\section*{Breakdown voltage and ionisation ratio from triggering probabilities}

A model single-photon avalanche diode with an InP multiplication region is biased at two voltages above breakdown. At each bias two probabilities per injected carrier are recorded: $P_e$, that an electron injected at one edge of the region triggers an avalanche, and $P_h$, that a hole injected at the opposite edge does. The values below are made for this exercise and rounded as data are; they are not measurements on InP.

\begin{center}
\begin{tabular}{ccc}
Bias $V$ (V) & $P_e$ & $P_h$ \\ \hline
52.0 & 0.201 & 0.426 \\
54.0 & 0.344 & 0.655
\end{tabular}
\end{center}

Each probability has a standard error $\sigma=$ 0.005. The four errors are independent, and the voltages are taken as exact. The task is to find the ratio of the ionisation coefficients, the breakdown voltage $V_b$ and the slope of $P_e(V)$ at breakdown.

\subsection*{Model}

The region is $0<x<W$. Electrons drift towards $+x$ and ionise with probability $\alpha(x)$ per unit length; holes drift towards $-x$ with $\beta(x)=k\,\alpha(x)$. The ratio $k>0$, $k\neq1$, does not depend on $x$. Ionisation depends on the local coefficients alone, and carriers act independently. Define
\begin{equation}
N=\int_0^W\alpha(x)\,dx .
\end{equation}

Let $u(x)$ and $v(x)$ be the probabilities that an electron or a hole starting at $x$ does \emph{not} trigger. In a step $dx$ an electron either moves on, or ionises and leaves two electrons and one hole, all of which must fail. The same argument holds for a hole, so
\begin{equation}
u'=\alpha u(1-uv),\qquad v'=-k\alpha v(1-uv),
\end{equation}
with $u(W)=1$ and $v(0)=1$, since a carrier at its exit edge cannot ionise. The failure probabilities are the smallest non-negative solution of this problem.

\subsection*{Closed triggering law}

The two equations give $v'/v=-k\,u'/u$, so $vu^k$ is constant. With $u_0=u(0)=1-P_e$ and $v(0)=1$, this means $v=(u_0/u)^k$. At $x=W$ it yields
\begin{equation}
1-P_h=(1-P_e)^k .
\end{equation}
Inserting $v$ in the first equation and separating variables, for $u_0<1$,
\begin{equation}
N=\int_{u_0}^{1}\frac{du}{u\,(1-u_0^k u^{1-k})} .
\end{equation}
The substitution $w=u^{1-k}$ turns the integrand into $1/[(1-k)\,w(1-u_0^kw)]$, whose antiderivative is $\ln[w/(1-u_0^kw)]/(1-k)$. Hence
\begin{equation}
(1-k)N=\ln\frac{1-u_0}{1-u_0^k}-(1-k)\ln u_0 .
\end{equation}

Now write $a=-\ln(1-P_e)$ and $b=-\ln(1-P_h)=ka$. The law becomes
\begin{equation}
N=\frac a2+\frac{1}{k-1}\ln\frac{\sinh(ka/2)}{\sinh(a/2)} .
\end{equation}
Because $z\coth z$ increases for $z>0$, $N$ increases with $a$ at fixed $k$. It starts at
\begin{equation}
N_b=\frac{\ln k}{k-1}
\end{equation}
for $a\to0$ and grows without bound. A solution with $P_e>0$ therefore exists if and only if $N>N_b$, and it is then unique: $N_b$ marks breakdown.

\subsection*{Threshold slope}

Let $f(x)=\ln[\sinh(x/2)/(x/2)]$, which begins as $x^2/24$. The excess $\Delta=N-N_b$ is
\begin{equation}
\Delta=\frac a2+\frac{a\,[f(b)-f(a)]}{b-a} .
\end{equation}
With $a=P_e+P_e^2/2+\dots$ and $b=ka$,
\begin{equation}
\Delta=\frac{P_e}{2}+\frac{7+k}{24}P_e^2+O(P_e^3) .
\end{equation}
To first order above breakdown, therefore,
\begin{equation}
P_e=2(N-N_b),\qquad P_h=2k(N-N_b) .
\end{equation}
The electron slope with respect to $N$ is 2 whatever the value of $k$; the hole slope is $k$ times larger.

\subsection*{Inversion}

Each row of data gives $k=b/a$ and, through the formula for $\Delta$, the excess at that bias. To reach the breakdown voltage, assume that the excess is linear in bias from $V_b$ up to $V_2$, that is $\Delta=g(V-V_b)$. Two rows then fix
\begin{equation}
g=\frac{\Delta_2-\Delta_1}{V_2-V_1},\qquad
V_b=V_1-(V_2-V_1)\frac{\Delta_1}{\Delta_2-\Delta_1} .
\end{equation}

\subsection*{How the errors carry through}

All errors are propagated to first order. From the definitions of $a$ and $b$,
\begin{equation}
\sigma_a=\frac{\sigma}{1-P_e},\qquad \sigma_b=\frac{\sigma}{1-P_h},\qquad
\frac{\sigma_k^2}{k^2}=\frac{\sigma_a^2}{a^2}+\frac{\sigma_b^2}{b^2} .
\end{equation}
For the excess, $f'(x)=\tfrac12\coth(x/2)-1/x$ and
\begin{align}
\frac{\partial\Delta}{\partial a}&=\frac12+\frac{b\,[f(b)-f(a)]}{(b-a)^2}-\frac{a f'(a)}{b-a},\\
\frac{\partial\Delta}{\partial b}&=\frac{a f'(b)}{b-a}-\frac{a\,[f(b)-f(a)]}{(b-a)^2},
\end{align}
so that $\sigma_\Delta^2=(\partial_a\Delta\,\sigma_a)^2+(\partial_b\Delta\,\sigma_b)^2$. The two rows are independent, which gives
\begin{align}
\sigma_g&=\frac{\sqrt{\sigma_{\Delta1}^2+\sigma_{\Delta2}^2}}{V_2-V_1},\\
\sigma_{V_b}&=\frac{V_2-V_1}{(\Delta_2-\Delta_1)^2}
\sqrt{\Delta_2^2\sigma_{\Delta1}^2+\Delta_1^2\sigma_{\Delta2}^2} .
\end{align}
The squared difference in the denominator shows that closely spaced biases spoil $V_b$.

\subsection*{Results}

\begin{center}
\begin{tabular}{ccc}
Bias $V$ (V) & $k$ & $\Delta$ \\ \hline
52.0 & 2.47 $\pm$ 0.08 & 0.1195 $\pm$ 0.0034 \\
54.0 & 2.52 $\pm$ 0.06 & 0.2366 $\pm$ 0.0044
\end{tabular}
\end{center}

The two values of $k$ differ by less than the standard error of their difference, so the data are consistent with one ratio at both biases. Weighting each by $1/\sigma_k^2$ gives
\begin{equation}
k=2.51\pm0.05 .
\end{equation}
Holes are the more strongly ionising carriers in this model. The breakdown value of $N$ follows from $k$, with the error $\sigma_{N_b}=|dN_b/dk|\,\sigma_k$ and
\begin{equation}
\frac{dN_b}{dk}=\frac{1-1/k-\ln k}{(k-1)^2},\qquad
N_b=0.610\pm0.006 .
\end{equation}

In both rows the hole term in $\sigma_\Delta$ is less than a tenth of the electron term. The hole measurement thus serves to fix $k$, while the error of the excess comes mainly from $P_e$. The extrapolation gives
\begin{equation}
V_b=(49.96\pm0.14)\ \mathrm{V},\qquad
g=(0.0586\pm0.0028)\ \mathrm{V^{-1}} .
\end{equation}
By the threshold law, $P_e$ rises from breakdown with slope $2g=$ 0.117 $\pm$ 0.006 per volt, and $P_h$ rises $k$ times as steeply.

\subsection*{A trap in the extrapolation}

Drawing a straight line through the two values of $P_e$ themselves and reading off its zero gives 49.19 V. This lies below the value of $V_b$ found above by more than three times $\sigma_{V_b}$. The shift comes from the curvature of the triggering law: inverting the expansion of $\Delta$ gives
\begin{equation}
P_e=2\Delta-\frac{7+k}{3}\Delta^2+O(\Delta^3),
\end{equation}
so $P_e$ bends downwards as the bias rises, even though $\Delta$ is linear in $V$. Convert each pair of probabilities to $\Delta$ first, then extrapolate.

The triggering law and the straight line through the two values of $P_e$ nearly coincide between the data points but separate towards $P_e=0$, where the law reaches $V_b$ and the straight line falls below it. The figure shows the bias against $P_e$, with $k=$ 2.51 and the values of $V_b$ and $g$ found above held fixed.

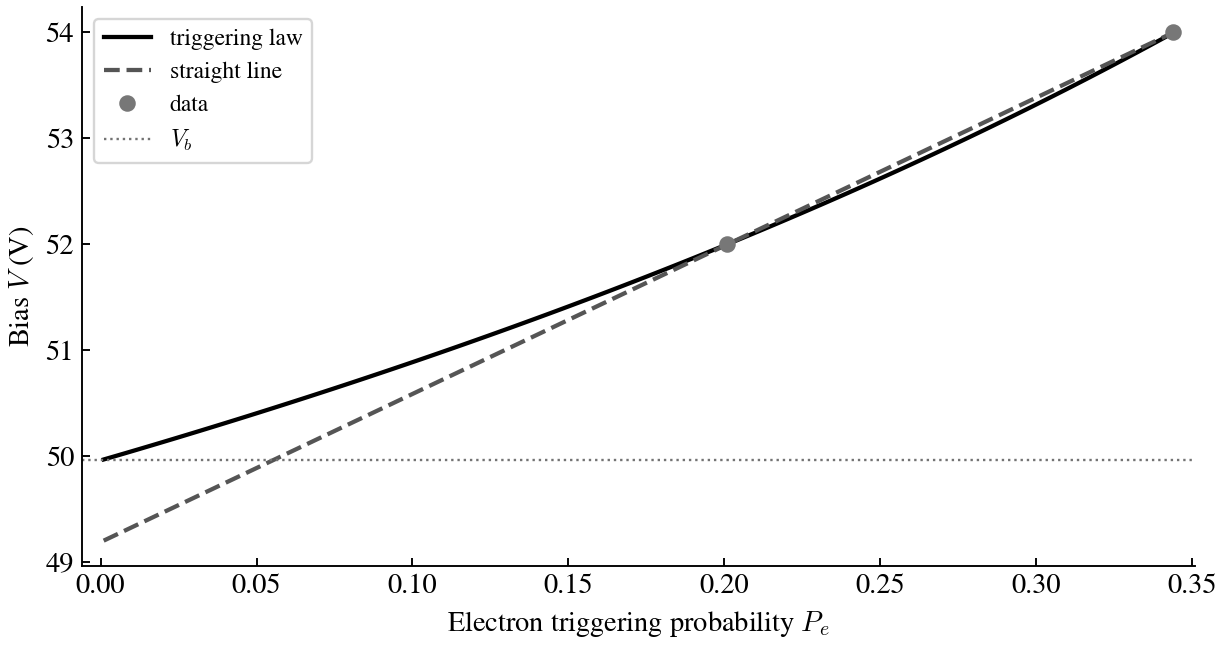

